# Limits of anisokinetic sampling bias, with comments

**The statement.** A thin-walled tube points into a gas stream of speed $U_0$ and draws gas in at mean speed $U$. Let $C_0$ be the particle concentration in the stream, $C$ the sampled concentration and $\mathrm{Stk}$ the Stokes number. Then

$$\frac{C}{C_0}\to 1\quad(\mathrm{Stk}\to 0),\qquad \frac{C}{C_0}\to\frac{U_0}{U}\quad(\mathrm{Stk}\to\infty).$$

The comments below take up its phrases one at a time.

---

**1. "A thin-walled tube points into a gas stream": the premises**

Let $x$ run along the tube axis in the direction of the stream, and let $r$ be the distance from the axis. The tube wall is the surface $r=a$, $x\ge\ell$, with no thickness. Its bore is $D=2a$ and its open area is $A=\pi a^2$. Particles start on the plane $x=0$, upstream of the mouth. They are counted at the section $x=L$ inside the tube, with $L>\ell$.

- **Gas.** The flow $\mathbf u$ is steady and incompressible. On a disc $S$ of the plane $x=0$, centred on the axis and wider than the tube, $\mathbf u=U_0\mathbf e_x$. The mean axial speed in the tube is $U>0$.
- **Bounds.** In a region that contains the slab $0\le x\le L$ in its interior, $|\mathbf u-U_0\mathbf e_x|\le\kappa U_0$ with a fixed number $\kappa$. The velocity gradient is bounded on every bounded closed set that keeps a positive distance from the walls. It may diverge at the lip.
- **Streamlines.** Apart from a set of zero area, the streamlines that start on $S$ touch no wall and cross $x=L$ once, in finite time, either inside or outside the tube.
- **Particles.** They are points that feel drag and no other force, and they affect neither the gas nor one another. They cross $S$ with number density $C_0$ and velocity $U_0\mathbf e_x$. A particle that touches a wall stays there.
- **Origin.** All gas and all particles that reach the counting section come from $S$. A particle that has passed $x=L$ outside the tube does not return.

The drag law, with relaxation time $\tau$, is

$$\frac{d\mathbf v}{dt}=\frac{\mathbf u-\mathbf v}{\tau}.$$

---

**2. "The sampled concentration": a ratio of two areas**

$C$ is the number of particles sampled per volume of gas sampled. If $\dot N$ particles reach the counting section per unit time, then

$$C=\frac{\dot N}{UA}.$$

Let $A_p$ be the area of that part of $S$ from which particles reach the counting section. The particle flux through $S$ is $C_0U_0$ per area, so $\dot N=C_0U_0A_p$.

Let $A_g$ be the area of that part of $S$ from which gas reaches the counting section. Conservation of volume gives $U_0A_g=UA$. Therefore

$$E\equiv\frac{C}{C_0}=\frac{U_0A_p}{UA}=\frac{A_p}{A_g}.$$

The two limits are now two statements about $A_p$. At small Stokes number it must tend to the gas area $A_g$, and at large Stokes number to the tube area $A$.

---

**3. "Small" and "large" Stokes number: what is held fixed**

The convention here is

$$\mathrm{Stk}=\frac{\tau U_0}{D}.$$

A change of $U_0$ or $D$ could also change the gas field. The limits are therefore taken in $\tau$, with the geometry and the field $\mathbf u$ fixed. Then $\mathrm{Stk}\to0$ means $\tau\to0$, and $\mathrm{Stk}\to\infty$ means $\tau\to\infty$.

---

**4. "Tends to 1": why following the gas locally is enough**

That $\mathbf v$ approaches $\mathbf u$ is a statement about velocities. The area $A_p$ depends on whole paths, so the velocity error has to be carried along the path.

*A safe neighbourhood.* Take a starting point on $S$ outside the exceptional set. Follow its gas path $\mathbf X_g(t)$ until a time $T$ at which it lies beyond $x=L$. This path is a closed bounded curve that touches no wall, so some $d>0$ exists such that the path stays at least $2d$ from every wall. If the gas path misses the counting section, treat that closed section as one more wall when choosing $d$. Take $d$ small enough that the neighbourhood of radius $d$ around the path lies in the region of the bounds. There the gradient is bounded by some $G$ and the gas speed by $V=(1+\kappa)U_0$.

*Particle speed.* The drag law integrates to

$$\mathbf v(t)=e^{-t/\tau}\,\mathbf v(0)+\int_0^t\frac{e^{-(t-t')/\tau}}{\tau}\,\mathbf u(t')\,dt',$$

where $\mathbf u(t')$ is the gas velocity at the particle. The weights are positive and add up to 1, because the integral of the kernel is $1-e^{-t/\tau}$. Hence $|\mathbf v|\le V$.

*Slip.* Let $\mathbf s=\mathbf v-\mathbf u$ at the particle. In a steady field the gas velocity met by the particle changes at the rate $(\mathbf v\cdot\nabla)\mathbf u$, so

$$\frac{d\mathbf s}{dt}=-\frac{\mathbf s}{\tau}-(\mathbf v\cdot\nabla)\mathbf u,\qquad \mathbf s(0)=0.$$

The source term is at most $GV$ in magnitude. Integration with the same kernel gives $|\mathbf s|\le\tau GV$.

*Separation.* Let $h(t)$ be the distance between the particle and the gas element that started with it. Their velocities differ by the slip and by the difference of $\mathbf u$ between the two places, so

$$\frac{dh}{dt}\le Gh+\tau GV,\qquad h(0)=0\quad\Rightarrow\quad h(t)\le\tau V\left(e^{Gt}-1\right).$$

This holds as long as $h\le d$. Choose $\tau$ so small that the right side at $t=T$ is below $d$. Then $h$ cannot reach $d$ before $T$, and the estimate holds up to $T$.

*Same side of the wall.* The straight segment between particle and gas element is shorter than $d$ and meets no wall. Both are therefore on the same side of the tube wall. For still smaller $\tau$ the particle, too, is beyond $x=L$ at time $T$. It is sampled if the gas element is sampled, and missed if the gas element is missed.

*From points to area.* The required $\tau$ depends on the starting point, and it may shrink to zero near the surface that divides sampled from unsampled gas. Uniformity is not needed. Let $\chi_\tau$ be 1 at starting points of sampled particles and 0 elsewhere, and let $\chi_g$ be the same function for gas. Then $\chi_\tau\to\chi_g$ at almost every point of $S$. Both functions lie between 0 and 1 and $S$ has finite area, so the dominated convergence theorem gives

$$A_p=\int_S\chi_\tau\,dS\;\to\;\int_S\chi_g\,dS=A_g,\qquad E\to1.$$

---

**5. "Tends to $U_0/U$": how straight the paths are**

The phrase "heavy particles go straight on" needs a bound on the sideways displacement. The bound also holds for a drag rate $k$ that varies along the path, provided $0\le k\le1/\tau$. In this comment $\tau$ may therefore be read as a lower bound on the relaxation time.

Write $\mathbf w=\mathbf v-U_0\mathbf e_x$ and $\mathbf g=\mathbf u-U_0\mathbf e_x$. Then

$$\frac{d\mathbf w}{dt}=k(\mathbf g-\mathbf w),\qquad \mathbf w(0)=0,\qquad|\mathbf g|\le\kappa U_0.$$

Integration gives

$$|\mathbf w|\le\kappa U_0\left[1-\exp\left(-\int_0^tk\,dt'\right)\right]\le\kappa U_0\int_0^tk\,dt'\le\frac{\kappa U_0t}{\tau}.$$

A second integration bounds the departure from straight, uniform motion by $\kappa U_0t^2/(2\tau)$, both along the axis and across it. As long as the particle touches no wall,

$$x(t)\ge U_0\left(t-\frac{\kappa t^2}{2\tau}\right).$$

The particle thus reaches $x=L$ no later than the time $t_*$ at which the right side equals $L$. With

$$\varepsilon=\frac{\kappa L}{U_0\tau}=\frac{\kappa L}{D\,\mathrm{Stk}}<\frac12,\qquad \eta=\sqrt{1-2\varepsilon},$$

the smaller root of the quadratic equation is $t_*=(\tau/\kappa)(1-\eta)$. Up to that time the sideways displacement is at most

$$\delta=\frac{\kappa U_0t_*^2}{2\tau}=U_0t_*-L=L\,\frac{1-\eta}{1+\eta}.$$

The second equality is the equation for $t_*$. The third uses $L=\varepsilon U_0\tau/\kappa$ and $2\varepsilon=(1-\eta)(1+\eta)$.

Let $\delta<a$. A particle that starts at $r<a-\delta$ stays at $r<a$, meets no part of the tube wall and reaches the counting section. One that starts at $r>a+\delta$ stays at $r>a$ and is not sampled, even if it ends on a duct wall. The ring between the two radii need not be resolved, since its whole area enters the bounds:

$$\frac{U_0}{U}\left(1-\frac{\delta}{a}\right)^2\le E\le\frac{U_0}{U}\left(1+\frac{\delta}{a}\right)^2.$$

As $\mathrm{Stk}\to\infty$, $\varepsilon\to0$, $\eta\to1$ and $\delta\to0$. Hence $A_p\to A$ and $E\to U_0/U$.

---

**6. "Concentration" once more: the number density at the mouth is a different quantity**

In the large-Stokes limit the particles cross the mouth with speed $U_0$ and number density $C_0$. This does not contradict $C=C_0U_0/U$, because $C$ counts particles per volume of gas drawn in.

The two quantities come together further down the tube. Suppose the gas there moves at the uniform speed $U$ and the particles move along the axis without loss. A particle that enters at $t=0$ then has

$$v(t)=U+(U_0-U)e^{-t/\tau}.$$

In steady flow the flux $nv=C_0U_0$ is the same at every section, so the number density is $n=C_0U_0/v$. It starts at $C_0$ and tends to $C_0U_0/U=C$ as the particles take up the gas speed.

---

**7. "$U=U_0$": what equal speeds do and do not give**

With $U=U_0$ both limits equal 1. The two limits alone say nothing about Stokes numbers in between. If, in addition, $\mathbf u=U_0\mathbf e_x$ at every point, then $\mathbf v=\mathbf u$ solves the drag law for each $\tau$. All paths are straight, $A_p=A=A_g$, and $E=1$ at each Stokes number.

---

**8. "Between the limits": a flow that can be solved**

Take $U<U_0$, constant $\tau$, and count at the mouth $x=\ell$. Between $x=0$ and the mouth let the gas near the axis slow down evenly:

$$u_x=U_0-\gamma x,\qquad u_r=\frac{\gamma r}{2},\qquad \gamma=\frac{U_0-U}{\ell}.$$

The divergence is $-\gamma+\gamma=0$, and $u_x=U$ at the mouth. The radial velocity jumps at $x=0$, so the smoothness used in comment 4 is missing there. The limits are therefore worked out afresh.

Let $\theta=t/\tau$, $Z=1-\gamma x/U_0$ and $\rho=r/r_0$, where $r_0$ is the starting radius. With

$$p=\gamma\tau=\left(1-\frac{U}{U_0}\right)\frac{D}{\ell}\,\mathrm{Stk},$$

the drag law becomes

$$Z''+Z'=-pZ,\quad Z(0)=1,\ Z'(0)=-p;\qquad \rho''+\rho'=\frac p2\rho,\quad\rho(0)=1,\ \rho'(0)=0.$$

The solutions are

$$Z=e^{-\theta/2}\left[\cos\omega\theta+\left(\tfrac12-p\right)\frac{\sin\omega\theta}{\omega}\right],\qquad \omega=\sqrt{p-\tfrac14},$$

$$\rho=e^{-\theta/2}\left[\cosh\mu\theta+\frac{\sinh\mu\theta}{2\mu}\right],\qquad \mu=\sqrt{\tfrac14+\tfrac p2}.$$

For $p<\tfrac14$, $\omega$ is imaginary and the same formula for $Z$ holds with hyperbolic functions.

The particle reaches the mouth at the first $\theta_*$ with $Z(\theta_*)=U/U_0$. Since $\rho$ grows, it is sampled if $r_0\rho(\theta_*)<a$. So $A_p=A/\rho(\theta_*)^2$ and

$$E=\frac{U_0}{U}\,\frac{1}{\rho(\theta_*)^2}.$$

*Small $p$.* $Z$ has a slow exponent $-p+O(p^2)$ and a fast one near $-1$. $\rho$ has the slow exponent $p/2+O(p^2)$ and also a fast one near $-1$. The weights of the slow parts tend to 1. Thus $p\theta_*\to\ln(U_0/U)$ and $\rho(\theta_*)^2\to U_0/U$, which gives $E\to1$.

*Large $p$.* The axial particle speed is a weighted mean of speeds not below $U$, so the transit time is at most $\ell/U$. Since $\rho'\ge0$, $\rho''\le p\rho/2$. Multiplication by $2\rho'$ and two integrations give $1\le\rho(\theta_*)\le\cosh(\theta_*\sqrt{p/2})$. The argument is at most $(\ell/U)\sqrt{\gamma/(2\tau)}$, which tends to 0 as $\tau\to\infty$. Hence $E\to U_0/U$.

---

**9. "Large polymer fragments in a recirculation air duct": the numbers**

A probe with a bore of 10 mm faces a duct stream of 10 m/s and draws air at 5 m/s. Its counter reports 60 fragments per cubic metre of sampled air.

The model of the fragments and the flow uses four assumed parameters. The relaxation time is at least 0.1 s. The gas-velocity bound is $\kappa=$ 1.5, which respects the condition $\kappa\ge1$ set by gas at rest on the tube wall. The mouth lies 15 mm and the counting section 20 mm downstream of the starting plane.

With $\tau$ at its assumed lower bound:

| Quantity | Value |
|---|---|
| Stokes number $\tau U_0/D$ | 100 |
| $\varepsilon$ | 0.0300 |
| Largest sideways displacement $\delta$ | 0.309 mm |
| Limit $U_0/U$ | 2 |
| Lower bound on $C/C_0$ | 1.76 |
| Upper bound on $C/C_0$ | 2.26 |
| $C/C_0$ in the flow of comment 8 | 1.993 |

The solved flow lies between the bounds and within 1 % of the limit. The lower bound exceeds 1, so under these premises the counter overstates the fragment concentration in the duct.

The relaxation time $\tau$ is varied in the plot, with $D=$ 10 mm, $U_0=$ 10 m/s, $U=$ 5 m/s, $\kappa=$ 1.5, $\ell=$ 15 mm and $L=$ 20 mm held fixed. As $\tau$ grows, the two bounds close in on $U_0/U$ from either side, while the solved flow stays near this limit over the whole range shown. Towards short relaxation times the lower bound falls below 1, and the bounds alone then no longer show that the counter overstates the concentration.

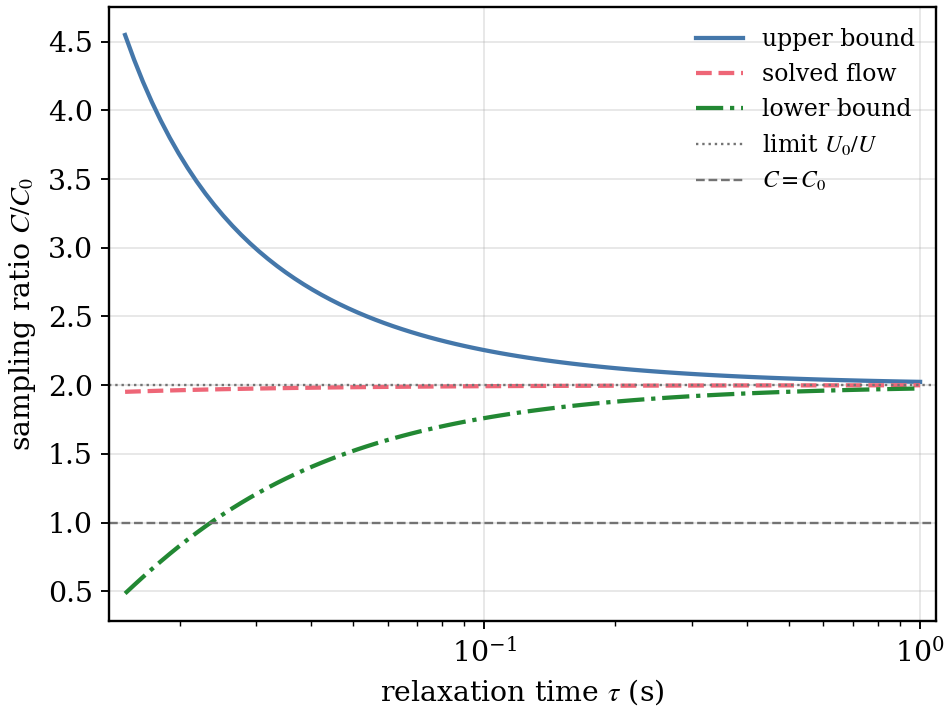

Division of the reading by $U_0/U$ gives a duct concentration of 30 fragments per cubic metre. The bounds on $C/C_0$ place it between 26.6 and 34.1 per cubic metre.